# Ohmic drop at a microdisk plating at its limiting current

**Premises and conventions.** A disk electrode of radius $a$ lies flush in an insulating plane $z=0$. The bath fills $z>0$, $r$ is the distance from the axis, and the counter electrode is at infinity. The reaction $\mathrm{M}^{n+}+n\,e^-\to\mathrm{M}$ deposits metal on the disk, which is taken to stay flat and to keep its radius. The bath is at rest and in a steady state, has no homogeneous reactions, and is electroneutral up to the electrode surface.

The metal ion has concentration $c$, bulk concentration $c^*$ and a constant diffusion coefficient $D$. At the limiting current, $c=0$ on the whole disk. The plating current $I$ and its surface density $i$ count as positive. A *drop* is the potential far away minus the potential in the solution at the disk. $F$ is the Faraday constant, $R$ the gas constant and $T$ the temperature. Formulas are in SI units, with 1 mM = 1 mol/m³.

Problems 1 to 5 use the **supported-bath model**: the metal ion moves by diffusion alone, and the conductivity $\kappa$ is uniform. Problems 6 and 7 replace these two premises by the Nernst–Planck equations.

## Problem 1. The harmonic function of the disk

Find the solution of $\nabla^2u=0$ with $u=1$ on the disk, $\partial u/\partial z=0$ on the insulator and $u\to0$ at infinity. Calculate $g(r)=-\partial u/\partial z$ on the disk and its integral $G$ over the disk.

**Solution.** Introduce oblate spheroidal coordinates $\xi\ge0$ and $0\le\eta\le1$, with azimuth $\theta$:

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta .$$

The disk is the surface $\xi=0$ and the insulator is the surface $\eta=0$. The coordinates are orthogonal, with scale factors

$$h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\qquad h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\qquad h_\theta=r .$$

A function of $\xi$ alone has zero normal derivative on $\eta=0$, so it meets the condition on the insulator. Since $h_\eta h_\theta/h_\xi=a(1+\xi^2)$, Laplace's equation for such a function is

$$\frac{d}{d\xi}\left[(1+\xi^2)\frac{du}{d\xi}\right]=0 .$$

Integrating twice, with $u=1$ at $\xi=0$ and $u\to0$ as $\xi\to\infty$, gives

$$u=1-\frac{2}{\pi}\arctan\xi . \tag{1}$$

By the uniqueness theorem for harmonic functions that vanish at infinity and have a square-integrable gradient, this is the solution.

On the disk the $\xi$ direction is the $z$ direction, and $h_\xi=a\eta=\sqrt{a^2-r^2}$. Therefore

$$g(r)=-\frac{1}{h_\xi}\frac{du}{d\xi}\bigg|_{\xi=0}=\frac{2}{\pi\sqrt{a^2-r^2}}, \tag{2}$$

$$G=\int_0^a g(r)\,2\pi r\,dr=4\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=4a . \tag{3}$$

The gradient diverges at the rim, but its integral is finite and proportional to the radius.

## Problem 2. The limiting current

Find the concentration field, the local current density and the total current at the limit.

**Solution.** Steady diffusion obeys $\nabla^2c=0$. The concentration is zero on the disk and $c^*$ at infinity, and no metal ion crosses the insulator. The function $1-c/c^*$ thus satisfies every condition of Problem 1, so

$$c=c^*(1-u).$$

By Fick's law the flux onto the disk is $D\,\partial c/\partial z=Dc^*g(r)$. Each mole deposited takes up the charge $nF$, which gives

$$i(r)=nFDc^*g(r)=\frac{2nFDc^*}{\pi\sqrt{a^2-r^2}} . \tag{4}$$

Integration with (3) yields

$$I_L=nFDc^*G=4nFDc^*a . \tag{5}$$

The mean current density, $\bar i=I_L/(\pi a^2)=4nFDc^*/(\pi a)$, varies as $1/a$.

## Problem 3. The solution resistance

Define the ohmic potential $\phi_\Omega$ by Ohm's law for the current density, $\mathbf j=-\kappa\nabla\phi_\Omega$, with $\phi_\Omega\to0$ at infinity. Find the resistance $R_s$ of the bath when $\phi_\Omega$ has the uniform value $-U$ on the disk.

**Solution.** Charge conservation, $\nabla\cdot\mathbf j=0$, makes $\phi_\Omega$ harmonic when $\kappa$ is uniform. No current crosses the insulator, so Problem 1 gives $\phi_\Omega=-Uu$. The current density entering the disk is

$$i(r)=-j_z=\kappa\frac{\partial\phi_\Omega}{\partial z}=\kappa U g(r).$$

The total current is $I=\kappa UG$, and hence

$$R_s=\frac{U}{I}=\frac{1}{\kappa G}=\frac{1}{4\kappa a} . \tag{6}$$

## Problem 4. The ohmic drop

(a) Equation (6) presupposes a uniform ohmic potential over the disk, whereas the limiting current distribution is fixed by diffusion. Show that (6) applies, and find the drop.

(b) Find the drop when the surface concentration has a uniform value $c_0>0$.

(c) Extend the result of (a) to an electrode of any shape.

**Solution.** (a) The ohmic potential is harmonic and vanishes at infinity. Its normal derivative is zero on the insulator, and on the disk it is prescribed by (4):

$$\kappa\frac{\partial\phi_\Omega}{\partial z}=nFDc^*g(r).$$

The function

$$\phi_\Omega=-\frac{nFDc^*}{\kappa}\,u \tag{7}$$

meets all these conditions and is therefore the solution. Because $u=1$ on the disk, the ohmic potential is uniform there, which is the premise of (6). The drop at the limiting current is

$$\boxed{U_L=I_LR_s=\frac{4nFDc^*a}{4\kappa a}=\frac{nFDc^*}{\kappa}} \tag{8}$$

It has the same value at every point of the disk and for every radius.

(b) The field is now $c=c^*-(c^*-c_0)u$, so $c^*-c_0$ replaces $c^*$ in (4), (5) and (7):

$$U=\frac{nFD(c^*-c_0)}{\kappa}=U_L\,\frac{I}{I_L} .$$

For $0\le c_0\le c^*$ the drop therefore lies between zero and $U_L$.

(c) For a finite electrode of another shape, let $u$ be the harmonic function that equals 1 on the electrode, has zero normal derivative on the insulator and vanishes at infinity. Let $G$ be the integral of $-\partial u/\partial\nu$ over the electrode, where the normal $\nu$ points into the bath. The arguments of Problems 2 and 3 still give $I_L=nFDc^*G$ and $R_s=1/(\kappa G)$. The factor $G$ cancels in the product, so (8) holds for any shape.

## Problem 5. Copper pads of different size

A single circular copper pad of a wiring level lies flush in a dielectric. It is plated at the limiting current from a model bath containing 50 mM Cu(II), with an assumed diffusion coefficient of 6.0 × 10⁻¹⁰ m²/s and an assumed conductivity of 20 S/m. Compare pads of radius 1, 5 and 25 µm.

**Solution.** With $n=2$, equations (5) and (6) give these values for the model:

| $a$ (µm) | $I_L$ (nA) | $\bar i$ (mA/cm²) | $R_s$ (kΩ) | $I_LR_s$ (mV) |
|---|---|---|---|---|
| 1 | 23.2 | 737 | 12.5 | 0.289 |
| 5 | 116 | 147 | 2.50 | 0.289 |
| 25 | 579 | 29.5 | 0.500 | 0.289 |

The smallest pad plates at 25 times the mean current density of the largest, with the same ohmic drop.

## Problem 6. Migration included

A bath contains the salt $\mathrm{M^+A^-}$ at concentration $c^*$, so that $n=1$, and an inert 1:1 salt with the same anion at concentration $c_s$. The inert cation and the anion have local concentrations $c_+$, $c_-$ and constant diffusion coefficients $D_+$, $D_-$. Each species $k$, of charge number $q_k$, obeys the Nernst–Planck equation of an ideal dilute solution,

$$\mathbf N_k=-D_k\left(\nabla c_k+q_kc_k\nabla\psi\right),\qquad \psi=\frac{F\phi}{RT},$$

where $\phi$ is the electrostatic potential, zero at infinity. Find the limiting current and the drop $\Delta\phi$ of the electrostatic potential in terms of $\varepsilon=c^*/c_s$.

**Solution.** Write $b=c_s+c^*$ for the bulk anion concentration. The inert cation and the anion cross neither the disk nor the insulator. Their steady-state equations and boundary conditions are satisfied by zero flux throughout the bath, that is, by

$$c_+=c_se^{-\psi},\qquad c_-=be^{\psi}.$$

Put $y=c_-$. Then $\psi=\ln(y/b)$ and $c_+=bc_s/y$, and electroneutrality gives $c=y-bc_s/y$. The flux of the metal ion becomes

$$\mathbf N=-D\left[\left(1+\frac{bc_s}{y^2}\right)+\left(1-\frac{bc_s}{y^2}\right)\right]\nabla y=-2D\nabla y . \tag{9}$$

Since $\nabla\cdot\mathbf N=0$, the function $y$ is harmonic, with zero normal derivative on the insulator. It equals $b$ at infinity, and on the disk $c=0$ requires $y=\sqrt{bc_s}$. By Problem 1,

$$y=b-\left(b-\sqrt{bc_s}\right)u .$$

Equations (3) and (9) give the limiting current $I_L'=8FDa\,(b-\sqrt{bc_s})$. Dividing by (5), with $c^*=b-c_s$, gives

$$\frac{I_L'}{I_L}=\frac{2}{1+(1+\varepsilon)^{-1/2}}=1+\frac{\varepsilon}{4}+O(\varepsilon^2). \tag{10}$$

On the disk $\psi=\tfrac12\ln(c_s/b)$, so

$$\Delta\phi=\frac{RT}{2F}\ln(1+\varepsilon). \tag{11}$$

Neither (10) nor (11) contains the radius.

## Problem 7. The ohmic part of the potential drop

Split $\Delta\phi$ of Problem 6 into an ohmic drop and a diffusion potential, allowing for the local conductivity. Show that (8) is recovered as $\varepsilon\to0$.

**Solution.** Summing the fluxes gives the current density

$$\mathbf j=F\sum_kq_k\mathbf N_k=-\kappa\nabla\phi-F\sum_kq_kD_k\nabla c_k,\qquad \kappa=\frac{F^2}{RT}\sum_kq_k^2D_kc_k .$$

Solve for $\nabla\phi$ and integrate from the disk to infinity. The result is $\Delta\phi=U_L'+V_d$, with the ohmic drop and the diffusion potential

$$U_L'=-\int\frac{\mathbf j\cdot d\mathbf l}{\kappa},\qquad V_d=-F\int\frac{\sum_kq_kD_k\,dc_k}{\kappa}.$$

From Problem 6, $\mathbf j=-2FD\nabla y$ and

$$\kappa(y)=\frac{F^2}{RT}\left[(D+D_-)\,y+(D_+-D)\frac{bc_s}{y}\right].$$

Both depend on position through $y$, so the integral is the same along every path:

$$U_L'=\frac{2RTD}{F}\int_{\sqrt{bc_s}}^{b}\frac{y\,dy}{(D+D_-)y^2+(D_+-D)bc_s}.$$

The integrand is proportional to the logarithmic derivative of its denominator. Hence

$$U_L'=\frac{RT}{F}\,\frac{D}{D+D_-}\ln(1+w),\qquad w=\frac{D+D_-}{D_++D_-}\,\varepsilon . \tag{12}$$

The ohmic drop remains independent of the radius when migration and the varying conductivity are included.

To compare with (8), use the bulk conductivity

$$\kappa_b=\frac{F^2}{RT}\left[Dc^*+D_+c_s+D_-(c_s+c^*)\right]=\frac{F^2c_s}{RT}(D_++D_-)(1+w). \tag{13}$$

Then $U_L=FDc^*/\kappa_b=(RT/F)\,[D/(D+D_-)]\,w/(1+w)$, and

$$\frac{U_L'}{U_L}=\frac{(1+w)\ln(1+w)}{w}=1+\frac{w}{2}+O(w^2). \tag{14}$$

The ratio tends to 1 as $\varepsilon\to0$. Subtracting (12) from (11) gives

$$V_d=\frac{RT}{F}\left(\frac12-\frac{D}{D_++D_-}\right)\varepsilon+O(\varepsilon^2).$$

Unless $D=(D_++D_-)/2$, the diffusion potential is of first order in $\varepsilon$, as the ohmic drop is. To first order in $\varepsilon$, equation (8) thus gives the ohmic part of the drop, and $\Delta\phi=U_L+V_d+O(\varepsilon^2)$.

## Problem 8. Silver on a gold microdisk

A gold disk of radius 12.5 µm is plated at the limiting current from 5 mM Ag(I), supplied as the nitrate, in 100 mM KNO₃ at 298 K. Treat the bath as an ideal dilute model solution with these assumed diffusion coefficients:

- silver ion: $D$ = 1.6 × 10⁻⁹ m²/s
- potassium ion: $D_+$ = 2.0 × 10⁻⁹ m²/s
- nitrate ion: $D_-$ = 1.9 × 10⁻⁹ m²/s

(a) Find $I_L$, $R_s$ and $U_L$ in the supported-bath model.

(b) In the same model, what fraction of $U_L$ lies beyond a point reference electrode on the axis, 1 mm from the disk?

(c) Find the corrections of Problems 6 and 7.

(d) What changes if the radius is ten times smaller?

**Solution.** All results rest on the assumed diffusion coefficients and are those of the model bath.

(a) Equation (13) gives $\kappa_b$ = 1.53 S/m. With $n=1$:

- $I_L=4FDc^*a$ = 38.6 nA
- $R_s=1/(4\kappa_ba)$ = 13.1 kΩ
- $U_L=FDc^*/\kappa_b$ = 0.504 mV

(b) On the axis $\eta=1$ and $\xi=z/a$. By (1) and (7), the fraction of the drop beyond the height $z$ is

$$u=\frac{2}{\pi}\arctan\frac{a}{z}.$$

At the reference electrode this is 0.80 %.

(c) Here $\varepsilon$ = 0.050 and $w$ = 0.0449. By (10), migration raises the limiting current by 1.2 %, to 39.1 nA. By (12) and (14), the ohmic drop is $U_L'$ = 0.515 mV, which is 2.2 % above $U_L$. Equation (11) gives $\Delta\phi$ = 0.626 mV, of which the diffusion potential is $V_d$ = 0.111 mV.

The ratio $\varepsilon=c^*/c_s$ is varied in the figure, which shows $\Delta\phi$, $U_L'$, $U_L$ and $V_d$ for any radius, with the three assumed diffusion coefficients and $T$ = 298 K held fixed. At small $\varepsilon$, as in the present bath with $\varepsilon$ = 0.050, the supported-bath drop $U_L$ follows the ohmic drop $U_L'$ closely, while the diffusion potential remains a finite fraction of $\Delta\phi$. At large $\varepsilon$, $U_L$ levels off at $(RT/F)\,D/(D+D_-)$ = 11.7 mV, whereas $U_L'$ keeps growing logarithmically.

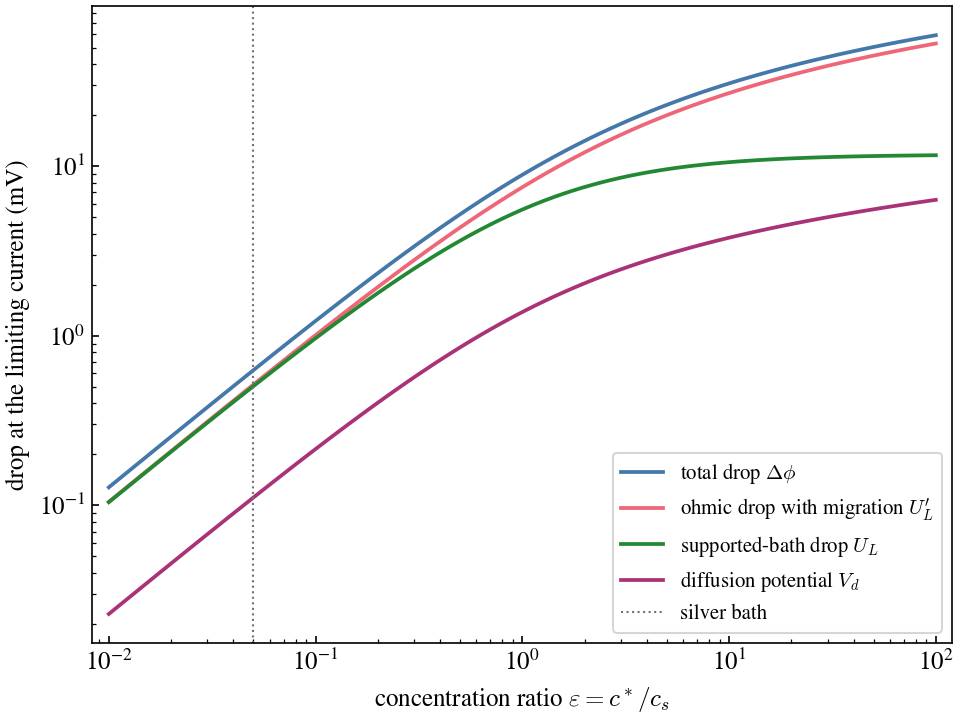

(d) By (5) and (6), the current falls to 3.86 nA and the resistance rises to 131 kΩ. The drops $U_L'$ and $\Delta\phi$ contain no radius and keep their values. The product $I_LR_s$ is also unchanged: on both disks the supported-bath ohmic drop is $FDc^*/\kappa_b$ = **0.504 mV**.